# Reading absorption, diffusion length and doping from photocurrent and capacitance

An n-type semiconductor layer on a wafer touches an electrolyte. Its dark capacitance and its photocurrent are recorded against electrode potential. Four parameters are wanted: the absorption coefficient $\alpha$, the hole diffusion length $L$, the donor density $N_D$ and the flat-band potential $U_{fb}$.

## The data

The layer is a model system with an assumed relative permittivity $\varepsilon$ of 10. Light of wavelength 450 nm enters it with an irradiance of 10 mW/cm², counted after reflection. The readings below were made up for this exercise and rounded as data are. Potentials $U$ refer to a fixed reference electrode, and $j$ is the current under light minus the dark current, positive when holes flow into the electrolyte.

| $U$ (V) | $C$ (nF/cm²) | $j$ (mA/cm²) |
|---|---|---|
| 0.4 | 561.6 | 0.387 |
| 0.8 | 312.6 | 0.620 |
| 1.2 | 240.7 | 0.771 |
| 1.6 | 202.9 | 0.885 |
| 2.0 | 178.4 | 0.982 |

The standard errors are 0.2 nF/cm² for each $C$, 0.001 mA/cm² for each $j$, and 2 % for the irradiance. All errors are independent, and those of $U$ are set to zero.

## The model

**Depletion layer.** Let the donors be fully ionised, the layer $0<x<W$ be free of mobile charge, and all of $U-U_{fb}>0$ drop across it. Integrating Poisson's equation gives $U-U_{fb}=eN_DW^2/(2\varepsilon\varepsilon_0)$, so

$$W=\sqrt{\frac{2\varepsilon\varepsilon_0(U-U_{fb})}{eN_D}} .$$

The charge per area is $eN_DW$. Its derivative with respect to $U$ is the capacitance per area, $C=\varepsilon\varepsilon_0/W$. Each capacitance reading therefore gives a width.

**Photocurrent.** A photon flux $\Phi$ enters at $x=0$ and generates holes at the rate $\alpha\Phi e^{-\alpha x}$. Assume that every hole generated in the depletion layer, or diffusing to its edge, crosses into the electrolyte. The depletion layer then contributes $e\Phi(1-e^{-\alpha W})$.

Deeper in, the hole density $p$ obeys

$$D\frac{d^2p}{dx^2}-\frac{D}{L^2}\,p+\alpha\Phi e^{-\alpha x}=0,$$

where $D$ is the hole diffusion coefficient and the equilibrium hole density is set to zero. With $p(W)=0$ and $p\to0$ at great depth, the solution for $\alpha L\neq1$ is

$$p=\frac{\alpha\Phi L^2e^{-\alpha W}}{D(\alpha^2L^2-1)}\left[e^{-(x-W)/L}-e^{-\alpha(x-W)}\right].$$

The flux towards the electrolyte is $D\,p'(W)=\Phi e^{-\alpha W}\alpha L/(1+\alpha L)$, which also covers $\alpha L=1$ by continuity. Adding both contributions gives the Gärtner equation:

$$j=e\Phi\left[1-\frac{e^{-\alpha W}}{1+\alpha L}\right].$$

**Butler limit.** For $\alpha W\ll1$ and $L\ll W$ the bracket tends to $\alpha W$, and

$$j^2=\frac{2e\varepsilon\varepsilon_0}{N_D}(\alpha\Phi)^2(U-U_{fb}).$$

## Making the problem linear

Define $Y=-\ln[1-j/(e\Phi)]$. The Gärtner equation becomes a straight line in $W$:

$$Y=\alpha W+b,\qquad b=\ln(1+\alpha L).$$

Its slope gives $\alpha$, and its intercept then gives $L=(e^b-1)/\alpha$. A second line, $W^2=k(U-U_{fb})$ with $k=2\varepsilon\varepsilon_0/(eN_D)$, gives $N_D$ and $U_{fb}$.

The photon flux follows from the irradiance $P$ and the wavelength $\lambda$ as $\Phi=P\lambda/(hc)$, so $e\Phi$ = 3.629 mA/cm². The transformed data are:

| $U$ (V) | $W$ (nm) | $Y$ |
|---|---|---|
| 0.4 | 15.77 | 0.1128 |
| 0.8 | 28.32 | 0.1873 |
| 1.2 | 36.79 | 0.2388 |
| 1.6 | 43.64 | 0.2795 |
| 2.0 | 49.63 | 0.3155 |

For $n$ points, the unweighted least-squares line of $Y$ on $W$ has

$$\alpha=\sum_i c_iY_i,\qquad b=\bar Y-\alpha\bar W,\qquad c_i=\frac{W_i-\bar W}{\sum_m(W_m-\bar W)^2}.$$

This gives $\alpha$ = 5.99 × 10⁴ cm⁻¹ and $b$ = 0.0181, hence $L$ = 3.05 nm. The line of $W^2$ on $U$ gives $k$ = 1383 nm²/V, hence $N_D$ = 7.99 × 10¹⁷ cm⁻³ and $U_{fb}$ = 0.221 V. Put back into the Gärtner equation, these four values return every current in the table to within 1 %.

## How the errors carry through

**Reading errors.** Take points on the fitted line and disturb them by $\delta Y_i$ and $\delta W_i$. Relative to the old line, each point now has the vertical offset $\eta_i=\delta Y_i-\alpha\,\delta W_i$. To first order,

$$\delta\alpha=\sum_i c_i\eta_i,\qquad \delta b=\sum_i\left(\frac1n-\bar Wc_i\right)\eta_i .$$

Differentiating $L=(e^b-1)/\alpha$ then gives

$$\delta L=\sum_i g_i\eta_i,\qquad g_i=\frac1\alpha\left[e^b\left(\frac1n-\bar Wc_i\right)-Lc_i\right].$$

The reading errors enter through $\delta Y_i=\delta j_i/(e\Phi-j_i)$ and $\delta W_i=-W_i\,\delta C_i/C_i$. Being independent, they add in quadrature:

$$\sigma_{\eta,i}^2=\left(\frac{\sigma_j}{e\Phi-j_i}\right)^2+\left(\frac{\alpha W_i\sigma_C}{C_i}\right)^2,\qquad \sigma_L^2=\sum_i g_i^2\sigma_{\eta,i}^2 .$$

Replacing $g_i$ by $c_i$ gives $\sigma_\alpha^2$.

**Flux error.** An error in $\Phi$ moves all points together, so its effects are summed with their signs before squaring. From the definition of $Y$,

$$\delta Y_i=-\frac{j_i}{e\Phi-j_i}\,\frac{\delta\Phi}{\Phi}.$$

Inserting this into the sums for $\delta\alpha$ and $\delta L$ shows that a larger assumed flux lowers the inferred $\alpha$ and raises the inferred $L$ for these data.

| Source | Error of $\alpha$ (cm⁻¹) | Error of $L$ (nm) |
|---|---|---|
| readings of $j$ and $C$ | 150 | 0.091 |
| photon flux | 1500 | 0.079 |
| combined | 1500 | 0.12 |

The flux error dominates $\alpha$. A better irradiance calibration is therefore worth more for $\alpha$ than quieter current readings.

**Doping and flat band.** Here $\delta(W_i^2)=-2W_i^2\,\delta C_i/C_i$. With $d_i=(U_i-\bar U)/\sum_m(U_m-\bar U)^2$,

$$\delta k=\sum_i d_i\,\delta(W_i^2),\qquad \delta U_{fb}=-\frac1k\sum_i\left[\frac1n+(U_{fb}-\bar U)d_i\right]\delta(W_i^2),$$

and $|\delta N_D|/N_D=|\delta k|/k$. The standard errors are 1.7 × 10¹⁵ cm⁻³ for $N_D$ and 0.0013 V for $U_{fb}$.

**Permittivity.** All these errors hold $\varepsilon$ fixed. Every $W_i$ is proportional to $\varepsilon$, so $\alpha$ and $N_D$ scale as $1/\varepsilon$ and $L$ scales as $\varepsilon$. The product $\alpha L$ and the potential $U_{fb}$ do not depend on it.

## What the Butler plot would have said

A straight line through $j^2$ against $U$ crosses zero at 0.0654 V. With the $N_D$ found above, its slope gives $\alpha$ = 5.28 × 10⁴ cm⁻¹. Both values lie below those of the full equation.

The direction of the potential shift follows from the model. With $s=\sqrt{U-U_{fb}}$ and $q=j/(e\Phi)$,

$$\frac{d(q^2)}{dU}=\alpha\sqrt{k}\;e^{-Y}\,\frac{q}{s}.$$

The factor $e^{-Y}$ falls as $s$ grows. So does $q/s$, because $q$ is concave in $s$ and not negative at $s=0$. Hence $j^2$ is strictly concave in $U$.

The residuals of a least-squares line sum to zero and are orthogonal to $U$, so the line crosses this curve twice within the data range. To the left of that range it lies above the curve, and it is still positive at $U_{fb}$. For points on the Gärtner curve, the Butler plot therefore places the flat-band potential too low.

The plot below shows the squared readings with their least-squares line and the Gärtner curve, for $\alpha$ = 5.99 × 10⁴ cm⁻¹, $L$ = 3.05 nm, $N_D$ = 7.99 × 10¹⁷ cm⁻³, $U_{fb}$ = 0.221 V and $e\Phi$ = 3.629 mA/cm². The line stays close to the readings, but towards $U_{fb}$ the curve drops away below it, and the line reaches zero only at 0.0654 V. To the left of $U_{fb}$, where the model does not apply, the curve is simply held at its flat-band value.

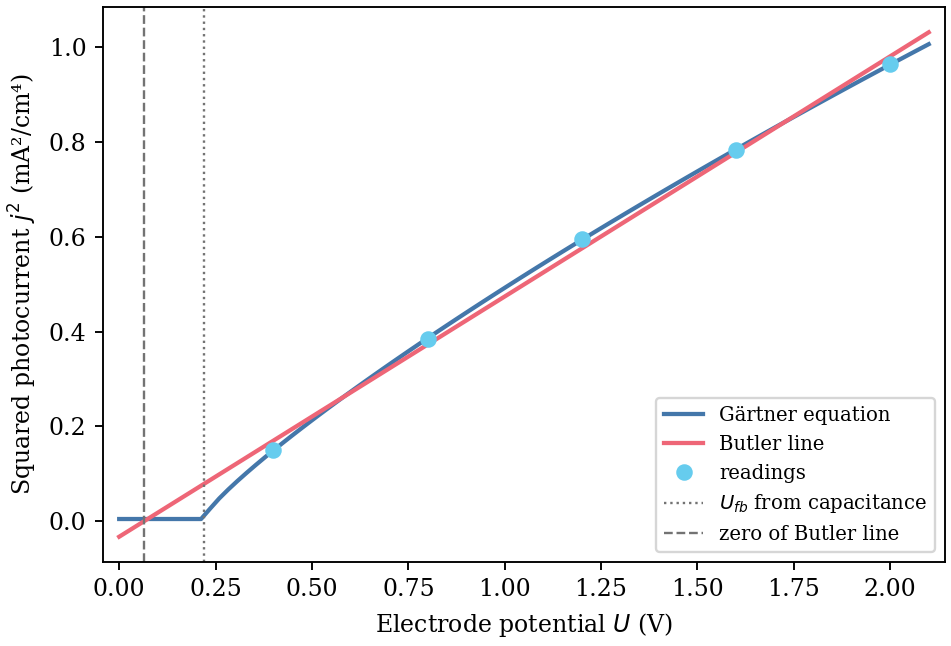

## Result

| Parameter | Inferred value | Standard error |
|---|---|---|
| $\alpha$ (cm⁻¹) | 5.99 × 10⁴ | 1500 |
| $L$ (nm) | 3.05 | 0.12 |
| $N_D$ (cm⁻³) | 7.993 × 10¹⁷ | 1.7 × 10¹⁵ |
| $U_{fb}$ (V) | 0.2206 | 0.0013 |

These values belong to the model layer with its assumed permittivity.